Student: The Scharfetter–Gummel current for an energy-transport model, on a mesh edge of length h between nodes 1 and 2, is supposed to be

J = (μkTₘ/h)[n₂B(Y) − n₁B(−Y)],   (1)

with

B(y) = y/(e^y − 1),
Tₘ = (T₂ − T₁)/ln(T₂/T₁),
Y = [q(ψ₂ − ψ₁)/k − (T₂ − T₁)]/Tₘ.

I have two objections. The average of a linear temperature is (T₁ + T₂)/2, yet a logarithmic mean appears. And a temperature difference is subtracted from the potential step, as though it were a voltage.

Lecturer: Both features follow from the current law, so we fix that first. The edge runs from node 1 at x = 0, on the channel side of the drain junction of a model silicon MOSFET, to node 2 at x = h, on the drain side. The electron density is n, the electron temperature is T > 0, the electrostatic potential is ψ and the mobility is μ. The elementary charge q is positive, and k is Boltzmann's constant. J is the conventional current density along +x, so electrons moving toward the drain give J < 0. Our premise is that the electrons are driven by the electric force and by the gradient of their pressure nkT:

J = μk d(nT)/dx − qμn dψ/dx.   (2)

Along the edge we take μ, J and the field −dψ/dx to be constant, and T to be linear in x. The nodal values of ψ, T and n are given, and we ask for the current that goes with them. Write Δψ = ψ₂ − ψ₁ and ΔT = T₂ − T₁. The product rule turns (2) into

J/(μk) = T dn/dx − an,   a = (qΔψ/k − ΔT)/h.   (3)

This answers your second objection. The pressure gradient contains the term n dT/dx, which is proportional to n just as the drift term is, so the two share one coefficient. A potential rising toward the drain pushes the electrons forward, and a temperature rising toward the drain pushes them back.

Student: That leaves the logarithm. I want a case that I can solve from (3) by hand, without assuming any Bernoulli function B.

Lecturer: Take one edge with its two nodes, and choose

T₂ = 2T₁,   qΔψ = 3kT₁.

Use θ = T/T₁ = 1 + x/h as the coordinate, running from 1 to 2, and abbreviate G = μkT₁/h. Then a = 2T₁/h, and (3) becomes

J/G = θ dn/dθ − 2n.   (4)

Two basis functions suffice, 1 and θ². The right side of (4) turns a constant α into −2α and turns θ² into zero. Hence n = α + βθ² with J = −2αG, and this is the general solution, because (4) is linear and of first order. The nodes require α + β = n₁ and α + 4β = n₂, so

n = (4n₁ − n₂)/3 + (n₂ − n₁)θ²/3,
J = (2/3)G(n₂ − 4n₁).   (5)

Student: Your current has rational coefficients. Formula (1) contains a logarithm and two exponentials, so I do not see how they can agree.

Lecturer: Insert the same data into (1). The mean is Tₘ = T₁/ln 2, so the prefactor is G/ln 2. The argument is Y = 2T₁/Tₘ = 2 ln 2, so e^Y = 4. The two weights are

B(Y) = (2 ln 2)/3,   B(−Y) = (8 ln 2)/3.

The factor ln 2 cancels against the prefactor and leaves (2/3)G(n₂ − 4n₁). That is (5), for every pair of nodal densities.

Student: The cancellation could hide a temperature term too small to matter. How large are the separate parts of the current?

Lecturer: Take as assumed parameters of the model h = 10 nm, μ = 100 cm²/(V s), T₁ = 1000 K, n₁ = 10¹⁸ cm⁻³ and n₂ = 2 × 10¹⁸ cm⁻³. All the currents that follow belong to this model edge. Our two choices give T₂ = 2000 K and Δψ = 0.259 V. Then Tₘ = 1443 K, Y = 1.386, B(Y) = 0.4621 and B(−Y) = 1.848. Formula (1) gives J = −1.841 × 10⁶ A/cm², and the polynomial solution (5) gives −1.841 × 10⁶ A/cm².

The current splits into a drift part −3Gn, a density-gradient part Gθ dn/dθ and a temperature-gradient part Gn. In A/cm² they are:

position | drift | density gradient | temperature gradient
x = 0 | −4.14 × 10⁶ | 9.20 × 10⁵ | 1.38 × 10⁶
x = h/2 | −5.87 × 10⁶ | 2.07 × 10⁶ | 1.96 × 10⁶
x = h | −8.28 × 10⁶ | 3.68 × 10⁶ | 2.76 × 10⁶

Each part changes along the edge, while each row adds up to the same J. The temperature gradient cancels one third of the drift at every point, and at the drain end it is larger in magnitude than the net current.

Student: But you tuned the voltage until the density came out as a polynomial. One tuned case does not establish (1).

Lecturer: Then leave Δψ, T₁ and T₂ free, and introduce a coordinate s by ds = dx/T, with s = 0 at node 1. Since T d/dx = d/ds, equation (3) acquires constant coefficients:

dn/ds − an = J/(μk).

For linear T the coordinate is s = (h/ΔT) ln(T/T₁), so at node 2 it reaches (h/ΔT) ln(T₂/T₁) = h/Tₘ. This answers your first objection. The equation calls for the average of 1/T over the edge, and that average is 1/Tₘ. The solution is

n + J/(μka) = [n₁ + J/(μka)] e^(as).   (6)

At node 2 the exponent is ah/Tₘ, which is Y. Setting n = n₂ there and solving for the current gives

J = μka (n₂ − e^Y n₁)/(e^Y − 1).   (7)

With a = YTₘ/h and B(−Y) = e^Y B(Y), this is (1). Moreover,

e^(as) = (T/T₁)^r,   r = qΔψ/(kΔT) − 1.

The general edge therefore has two basis functions as well, 1 and T^r. My tuning set r = 2 and changed nothing else in the structure.

Student: You divided by ΔT and by a, and either can vanish.

Lecturer: For ΔT = 0 the coordinate is s = x/T. The same steps go through with Tₘ = T, which is the limit of the logarithmic mean, and with Y = qΔψ/(kT). That is the isothermal Scharfetter–Gummel formula. For a = 0 the density is linear in s, so J = μkTₘ(n₂ − n₁)/h, which is (1) with the limiting value B(0) = 1.

A third check is Δψ = 0. Equation (2) then integrates directly to J = μk(n₂T₂ − n₁T₁)/h. In (7) we have a = −ΔT/h and e^Y = T₁/T₂, which give the same expression.

Student: The logarithmic mean was 1443 K and the arithmetic mean is 1500 K. I could use the arithmetic mean and save the logarithm. Or I could drop ΔT from Y, or take centred differences in (3) and do without B altogether.

Lecturer: The small model tests all three against (5).

With the arithmetic mean in both the prefactor and Y, their product is still μka. The form (7) survives, but its exponent becomes 4/3 in place of 2 ln 2.

With Tₘ kept and ΔT dropped from Y, the argument is 3 ln 2, and the current becomes (3/7)G(n₂ − 8n₁).

With centred differences, T and n in (3) are replaced by the arithmetic means of their nodal values, and dn/dx by (n₂ − n₁)/h. The current becomes (1/2)G(n₂ − 5n₁).

formula | J in A/cm² | ratio to (5) | n₂/n₁ at zero current
formula (1) | −1.84 × 10⁶ | 1 | 4
arithmetic mean | −1.77 × 10⁶ | 0.963 | 3.79
ΔT dropped | −3.55 × 10⁶ | 1.93 | 8
centred differences | −2.07 × 10⁶ | 1.125 | 5

The last column is independent of the assumed mobility and densities. At n₂ = 4n₁ the differential equation carries no current, whereas each of your three formulas produces one.

Student: I would have defended the 8. The Boltzmann factor exp[qΔψ/(kTₘ)] of this edge is 8, and zero current ought to mean a Boltzmann ratio of densities.

Lecturer: Set J = 0 in (2) and divide by μknT. The result is

d ln(nT)/dx = [q/(kT)] dψ/dx.

Integrating along the edge gives n₂T₂/(n₁T₁) = exp[qΔψ/(kTₘ)]. Your factor of 8 is thus the ratio of the pressures. The temperature doubles, which leaves a factor of 4 for the density. The density ratio equals the Boltzmann factor when T₁ = T₂.

Student: So far both densities were given. On a mesh the interior densities are unknowns, and refining the mesh might change the answer.

Lecturer: Add node 3 at the midpoint, with T₃ = 3T₁/2 and the potential halfway between ψ₁ and ψ₂. This is the smallest mesh with an unknown density. Both halves share with the whole edge the coefficient a and the exponent r = 2, so on each half e^Y is the square of the temperature ratio. That is 9/4 on the left half and 16/9 on the right half. Equation (7) gives

J_L = (2/5)G(4n₃ − 9n₁),
J_R = (2/7)G(9n₂ − 16n₃).   (8)

In a steady state without generation or recombination, J_L = J_R, and so

n₃ = (7n₁ + 5n₂)/12 = 1.42 × 10¹⁸ cm⁻³.

This is the polynomial in (5) at θ = 3/2. Putting it back into (8) returns (2/3)G(n₂ − 4n₁), so the refinement has changed nothing.

The reason is in (6). Each piece of the edge multiplies n + J/(μka) by its own e^Y. Each Y is the integral of a/T over its piece, so the exponents add up to that of the whole edge, for any subdivision. With arithmetic means the two halves contribute 4/5 + 4/7 = 1.371, whereas the undivided edge gave 4/3. That current does depend on the mesh: it moves from −1.77 × 10⁶ to −1.82 × 10⁶ A/cm², closer to (5).

Student: In the centred formula the weight of n₂ turns negative once ah exceeds T₁ + T₂. Could a large potential step do the same to (1), and drive n₃ negative?

Lecturer: Allow any potentials and any positive temperatures at the three nodes. Let g_L and g_R be the prefactors of (1), each formed with the length and the logarithmic mean of its own half. The condition J_L = J_R gives

n₃ = [g_L B(−Y_L) n₁ + g_R B(Y_R) n₂]/[g_L B(Y_L) + g_R B(−Y_R)].   (9)

The prefactors are positive. B(y) is positive for every real y, because y and e^y − 1 have the same sign and B(0) = 1. Positive n₁ and n₂ therefore give a positive n₃, whatever the size of the step.

Student: My last objection is to a premise. This edge crosses a junction, and where there is space charge Poisson's equation forbids a constant field.

Lecturer: We can compute what that costs in the same model. Keep all the values at nodes 1 and 2, keep T linear, and add a uniform net charge density qN with an assumed N = 10¹⁸ cm⁻³. For the permittivity take ε = 11.7 ε₀, with the compiled static dielectric constant of silicon (Ioffe Institute) and the vacuum permittivity ε₀. Poisson's equation d²ψ/dx² = −qN/ε gives

q(ψ − ψ₁)/(kT₁) = 3(θ − 1) + b(θ − 1)(2 − θ),

where b = q²Nh²/(2εkT₁) = 0.897. The current law (2) now reads

J/G = θ dn/dθ − [2 + b(3 − 2θ)]n.

Its zero-current solution is f(θ) = θ^(2+3b) exp[−2b(θ − 1)], with f(1) = 1. Therefore d(n/f)/dθ = J/(Gθf), and integration from node to node gives

J = G[n₂/f(2) − n₁] / ∫₁² dθ/(θf).   (10)

For b = 0 the integral is 3/8 and f(2) = 4, which restores (5). For our b, quadrature of (10) gives J = −2.23 × 10⁶ A/cm².

Formula (1) on the undivided edge uses the end values, which have not changed. It still gives −1.84 × 10⁶ A/cm², too small in magnitude by 17 percent. On the three-node mesh the charge raises the midpoint potential by bkT₁/(4q) = 19.3 mV. Equation (9) then gives n₃ = 1.64 × 10¹⁸ cm⁻³, and both halves carry −2.12 × 10⁶ A/cm², too small in magnitude by 5.0 percent.

Compare the exact current (10) with formula (1), on the undivided edge and on its two halves, as N varies in the plot while h = 10 nm, the mobility and all the values at nodes 1 and 2 stay fixed. At N = 0 the potential is straight and all three give |J| = 1.84 × 10⁶ A/cm². As the charge grows, the exact current rises in magnitude; the undivided edge misses the rise entirely, while the three-node mesh recovers most of it.

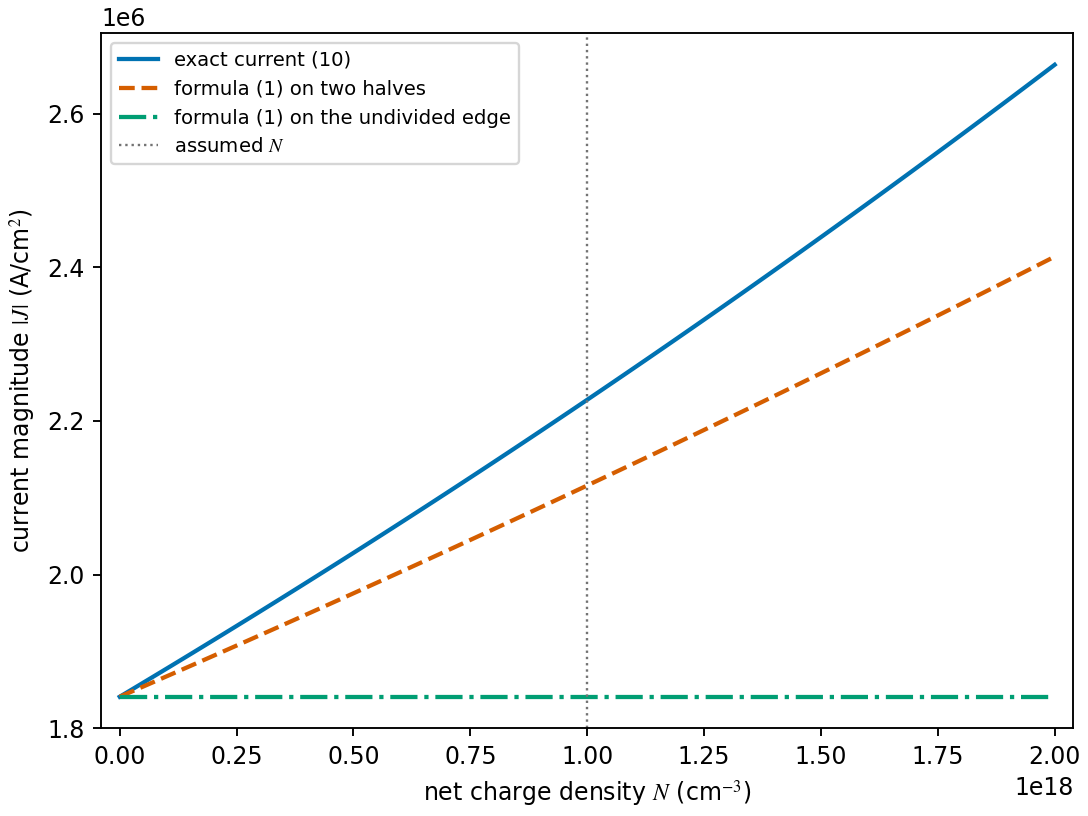

Student: So the extra node matters when the potential is curved, although it made no difference when the potential was straight.

Lecturer: Yes. With constant mobility, current and field and a linear positive temperature, (1) solves (2) without discretisation error, for any edge length, potential step and temperature ratio. The curved potential violates the constant-field premise, and in this model halving the edge divides the resulting error by 3.5.